# Grain-controlled roughening in atomic layer etching: using the wrong grain size

**The attempt worked first on this page is wrong.** It takes the lateral grain size of a metal film as the depth over which the etch rate stays correlated. For a model ruthenium film with the assumed parameters below, it predicts a root-mean-square (rms) roughness of 0.566 nm where the model gives 0.960 nm, and it passes a recipe that should fail.

## Model and conventions

The system is a model of a sputtered, strongly textured ruthenium film that is thinned by atomic layer etching. The results belong to this model and are not measured properties of ruthenium. They rest on six premises.

1. **Columns.** The film consists of vertical columns. Two points a horizontal distance $r$ apart lie in the same column with probability $\exp(-r/D)$. This defines the lateral grain size $D$.
2. **Grains within a column.** Horizontal boundaries cut each column into grains. Their depths form a Poisson process of mean spacing $\ell_z$, independently in each column, so a depth interval $\Delta z$ contains no boundary with probability $\exp(-\Delta z/\ell_z)$.
3. **Rates.** Each grain has its own etch per cycle, drawn from a distribution of mean $\bar e$ and variance $s^2$, independently of the other grains and of the boundary positions. Strong texture is represented by $s \ll \bar e$: the grains have nearly the same orientation and are assumed to etch at nearly the same rate.
4. **Removal.** The surface starts flat, and in each cycle every point moves straight down by the etch per cycle of its grain. There is no sideways etching, surface diffusion or extra attack at boundaries.
5. **Small spread.** The grain etched in cycle $j$ is taken to be the one at the mean depth $(j-1)\bar e$, which leaves out the effect of rate deviations on the timing of boundary crossings. The front stays inside the film.
6. **Averages.** Angle brackets denote averages over the random structure, identified with averages over a surface that contains many columns.

At a given lateral position, write the etch in cycle $j$ as $\bar e + \delta_j$, with $\langle\delta_j\rangle = 0$ and $\langle\delta_j^2\rangle = s^2$. After $n$ cycles the mean etched depth is $d = n\bar e$. The deviation of the height from its mean, and the height variance, are

$$\Delta h_n = -\sum_{j=1}^{n}\delta_j, \qquad \sigma_n^2 = \langle \Delta h_n^2\rangle .$$

The rms roughness is $\sigma_n$.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Mean etch per cycle | $\bar e$ | 0.1 nm | assumed |
| Standard deviation between grains | $s$ | 0.002 nm | assumed |
| Lateral grain size | $D$ | 10 nm | assumed |
| Mean vertical boundary spacing | $\ell_z$ | 200 nm | assumed |
| Film thickness | $t$ | 80 nm | given |
| Number of cycles | $n$ | 500 | given |
| Largest allowed roughness | $\sigma_{\max}$ | 0.6 nm | given |

The relative spread $s/\bar e$ is 2.0 %. The spacing $\ell_z$ exceeds the thickness, and a fraction $\exp(-t/\ell_z)$ = 0.67 of the columns run through the whole film as a single grain. The question is whether removing 50 nm keeps the roughness within $\sigma_{\max}$.

## The wrong attempt

**Line W1.** The variance of a sum is the sum of all covariances:

$$\sigma_n^2 = \sum_{j=1}^{n}\sum_{k=1}^{n}\langle\delta_j\delta_k\rangle .$$

**Line W2.** The rate is drawn afresh whenever the front enters a new grain. These entries occur at random, so the covariance decays exponentially over some number $c$ of cycles:

$$\langle\delta_j\delta_k\rangle = s^2\exp(-|j-k|/c).$$

**Line W3 (wrong).** The grain size is $D$, so the front enters a new grain on average once every $D/\bar e$ cycles. Hence $c$ equals $c_{\mathrm W} = D/\bar e$ = 100. The subscript W marks the results of this attempt.

**Line W4.** For $n, c \gg 1$ the double sum becomes an integral over the lag $m = |j-k|$:

$$\sigma_n^2 = 2s^2\int_0^n (n-m)\,e^{-m/c}\,dm = 2s^2c^2\left[\frac{n}{c} - 1 + e^{-n/c}\right].$$

**Line W5 (wrong answer).** With $n/c_{\mathrm W}$ = 5.0, the roughness is $\sigma_{\mathrm W}$ = 0.566 nm. This is below the limit of 0.6 nm, so the attempt passes the recipe.

## The symptom

### Part of the surface supplies more variance than the claimed total

Consider the columns in which the front meets no boundary between the first cycle and the last. By premises 2 and 5 they cover a fraction

$$p = \exp\left[-\frac{(n-1)\bar e}{\ell_z}\right]$$

of the surface, which is 0.779 here. In each of them the same deviation $\delta$ repeats $n$ times, so $\Delta h_n = -n\delta$, with mean square $n^2s^2$. The remaining columns add a mean square that cannot be negative. Therefore

$$\sigma_n \ge ns\sqrt{p}.$$

The bound is 0.883 nm, and the attempt's 0.566 nm lies below it. The columns that stay in one grain contribute, by themselves, 2.43 times the variance that the attempt assigns to the whole surface. The bound also exceeds $\sigma_{\max}$, so the verdict of line W5 is refuted before any sum is done.

### The answer responds to the wrong length

Stretch the film sideways by a factor of two. Every vertical line keeps its sequence of grains, and by premise 4 it keeps its height history, so $\sigma_n$ is unchanged. The attempt doubles $c_{\mathrm W}$ and moves its answer from 0.566 nm to 0.712 nm.

Now remove all horizontal boundaries by letting $\ell_z \to \infty$. Each column etches at one fixed rate, so $\sigma_n = ns$ = 1 nm. The attempt contains no $\ell_z$ and still returns 0.566 nm. It changes when the roughness cannot change, and it stays fixed when the roughness does change.

## The faulty line

The fault is in **line W3**. The covariance in line W2 compares two cycles at the same lateral position, and so it compares two points that lie one above the other. The length that decides whether they share a grain is measured along the direction in which the front moves. That length is $\ell_z$, whereas $D$ describes points that lie side by side.

A dimensional check cannot catch the slip, because $D/\bar e$ and $\ell_z/\bar e$ are both pure numbers. Counting boundaries does catch it. Over the etched depth, line W3 implies a mean of $d/D$ = 5.0 boundaries per column, while the film has $d/\ell_z$ = 0.25. Each invented boundary gives a fast column a fresh chance to become slow, and this false averaging lowers the variance.

## The mended derivation

### Step 1: the covariance

Cycles $j$ and $k$ act at depths that differ by $|j-k|\bar e$. With probability $\exp(-|j-k|\bar e/\ell_z)$ the two depths lie in one grain, and the mean of $\delta_j\delta_k$ is then $s^2$. Otherwise the deviations are independent and their product has zero mean. Thus

$$\langle\delta_j\delta_k\rangle = s^2\rho^{|j-k|}, \qquad \rho = e^{-1/c}, \qquad c = \frac{\ell_z}{\bar e}.$$

This confirms the form of line W2 and identifies $\ell_z$ as the vertical correlation depth. For the model film, $c$ = 2000.

### Step 2: the sum

Of the $n^2$ pairs $(j,k)$, there are $n$ with lag zero and $2(n-m)$ with lag $m$, for $1 \le m \le n-1$. Hence

$$\sigma_n^2 = s^2(n + 2S), \qquad S = \sum_{m=1}^{n-1}(n-m)\rho^m .$$

Subtracting $\rho S$ from $S$ leaves a geometric series:

$$(1-\rho)S = n\rho - \sum_{m=1}^{n}\rho^m = n\rho - \frac{\rho(1-\rho^n)}{1-\rho}.$$

It follows that

$$\sigma_n^2 = s^2\left[n\,\frac{1+\rho}{1-\rho} - \frac{2\rho\,(1-\rho^n)}{(1-\rho)^2}\right]. \qquad (1)$$

### Step 3: many cycles per grain

Let $n$ and $c$ become large at fixed $x = n/c = d/\ell_z$. To leading order $(1+\rho)/(1-\rho)$ becomes $2c$ and $2\rho/(1-\rho)^2$ becomes $2c^2$, while $\rho^n = e^{-x}$. Equation (1) becomes

$$\boxed{\sigma_n^2 = 2s^2c^2\left[\frac{n}{c} - 1 + e^{-n/c}\right], \qquad c = \frac{\ell_z}{\bar e}.} \qquad (2)$$

At 500 cycles, equations (1) and (2) agree to better than one part in $10^4$ for both $c$ and $c_{\mathrm W}$. The integral in line W4 is therefore not the source of the discrepancy.

### Step 4: the two growth laws

Write equation (2) as

$$\sigma_n^2 = n^2s^2\,g(x), \qquad g(x) = \frac{2(x-1+e^{-x})}{x^2}.$$

Since $g \to 1$ as $x \to 0$ and $xg \to 2$ as $x \to \infty$, the limits are

$$\sigma_n^2 \simeq s^2n^2 \quad (n \ll c), \qquad \sigma_n^2 \simeq 2s^2c\,n \quad (n \gg c).$$

The variance grows quadratically while each column keeps its rate, and linearly once each column has sampled many grains. The two asymptotes cross at $n = 2c$, which is an etched depth of $2\ell_z$. The slope of the roughness on logarithmic axes is

$$\beta = \frac{\mathrm d\ln\sigma_n}{\mathrm d\ln n} = \frac{x\,(1-e^{-x})}{2\,(x-1+e^{-x})},$$

which tends to 1 at small $x$ and to 1/2 at large $x$.

### Step 5: where the lateral size belongs

Two surface points in the same column have the same height, and two points in different columns have independent heights. Premise 1 then gives, for a horizontal separation $r$,

$$\langle\Delta h_n(0)\,\Delta h_n(r)\rangle = \sigma_n^2\,e^{-r/D}.$$

Thus $D$ sets the width of the surface features, while $s$, $n$ and $\ell_z/\bar e$ set their rms height.

For the model film, equation (2) gives **$\sigma_n$ = 0.960 nm, and the recipe fails**. This value lies above the lower bound of 0.883 nm. Equation (2) is also unchanged by a sideways stretch and tends to $n^2s^2$ as $\ell_z \to \infty$, so it passes each check that the attempt failed.

## The size of the error

The ratio of the mended roughness to the wrong one is

$$R = \frac{\sigma_n}{\sigma_{\mathrm W}} = \sqrt{\frac{g(d/\ell_z)}{g(d/D)}}.$$

Two integral forms bound it:

$$g(x) = 2\int_0^1(1-u)\,e^{-xu}\,du, \qquad x\,g(x) = 2\int_0^1\left(1-e^{-xu}\right)du .$$

The first shows that $g$ decreases with $x$, and the second shows that $xg$ increases. For $\ell_z > D$ they give

$$1 < R < \sqrt{\ell_z/D}.$$

The slip therefore underestimates the roughness of a film with vertically elongated grains, and it has no effect when $\ell_z = D$. The ratio tends to 1 for $d \ll D$ and to the upper bound for $d \gg \ell_z$. That bound is 4.47 for the assumed lengths.

| Cycles | Depth (nm) | Wrong $\sigma_{\mathrm W}$ (nm) | Mended $\sigma_n$ (nm) | $R$ |
|---|---|---|---|---|
| 20 | 2 | 0.0387 | 0.0399 | 1.03 |
| 100 | 10 | 0.172 | 0.198 | 1.16 |
| 250 | 25 | 0.356 | 0.490 | 1.38 |
| 500 | 50 | 0.566 | 0.960 | 1.70 |

**Roughness.** At the full depth the attempt is too low by 41 % of the mended value, or 0.39 nm. Its variance is too small by a factor of 2.88. After 20 cycles the shortfall in roughness is 3.1 %, so a short etch read with a larger uncertainty than this cannot expose the slip.

**Growth law.** The attempt puts the crossover to linear growth of the variance at a depth of 20 nm. The mended crossover is at 400 nm, beyond the 80 nm thickness, so the model film is used up before it reaches the linear regime. At the full depth the slope $\beta$ is 0.96, against 0.62 in the attempt. Because $\beta$ does not contain $s$, this slope distinguishes the two predictions without knowledge of the rate spread.

**Cycle budget.** Solving equation (2) for $\sigma_n = \sigma_{\max}$ and rounding down allows 307 cycles. The attempt allows 549 cycles, after which the model film has a roughness of 1.05 nm, or 1.75 times the limit.

The mended roughness rises almost in a straight line and reaches $\sigma_{\max}$ after about 307 cycles, while the wrong curve bends away, runs below even the lower bound $ns\sqrt{p}$, and stays within the limit up to 549 cycles. All three curves are plotted against the number of cycles for $\bar e$ = 0.1 nm, $s$ = 0.002 nm, $D$ = 10 nm and $\ell_z$ = 200 nm.

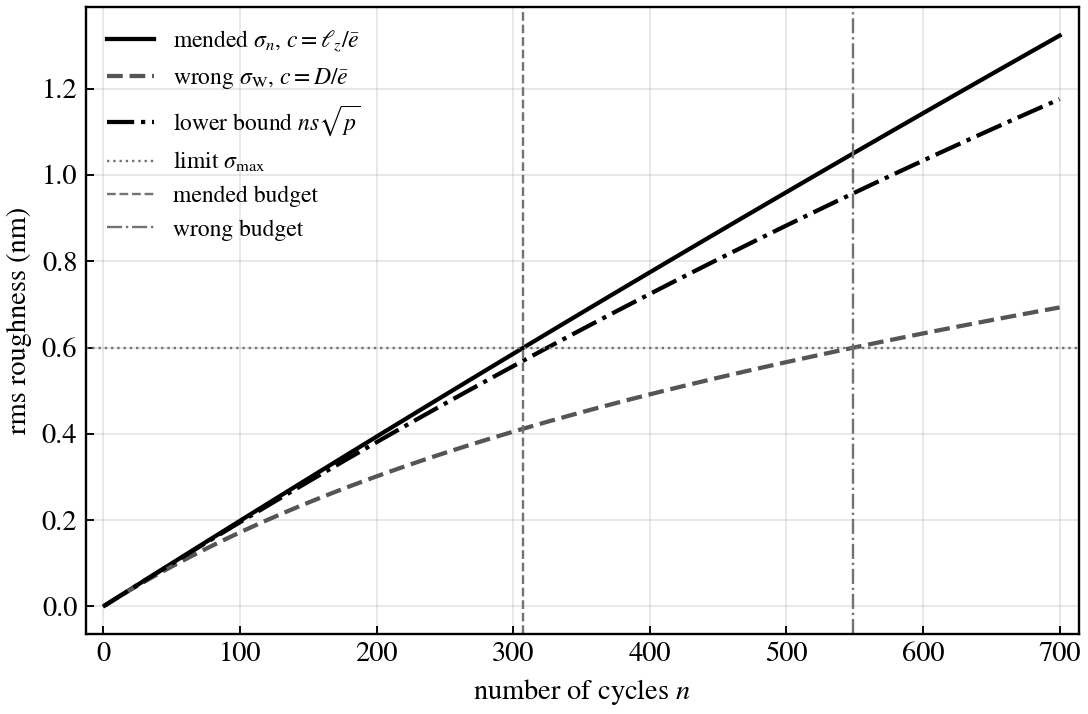

**Texture.** The spread $s$ cancels from $R$. A stronger texture that halves $s$ at fixed $\bar e$, $D$ and $\ell_z$ halves both roughness values and leaves their ratio at 1.70. Refitting $s$ does not repair the attempt either: raising it by that factor matches the result at 500 cycles, but then overestimates the roughness at 20 cycles by a factor of 1.64. The slip changes the shape of the curve $\sigma_n(n)$, and the repair is to replace $D$ by $\ell_z$ in $c$.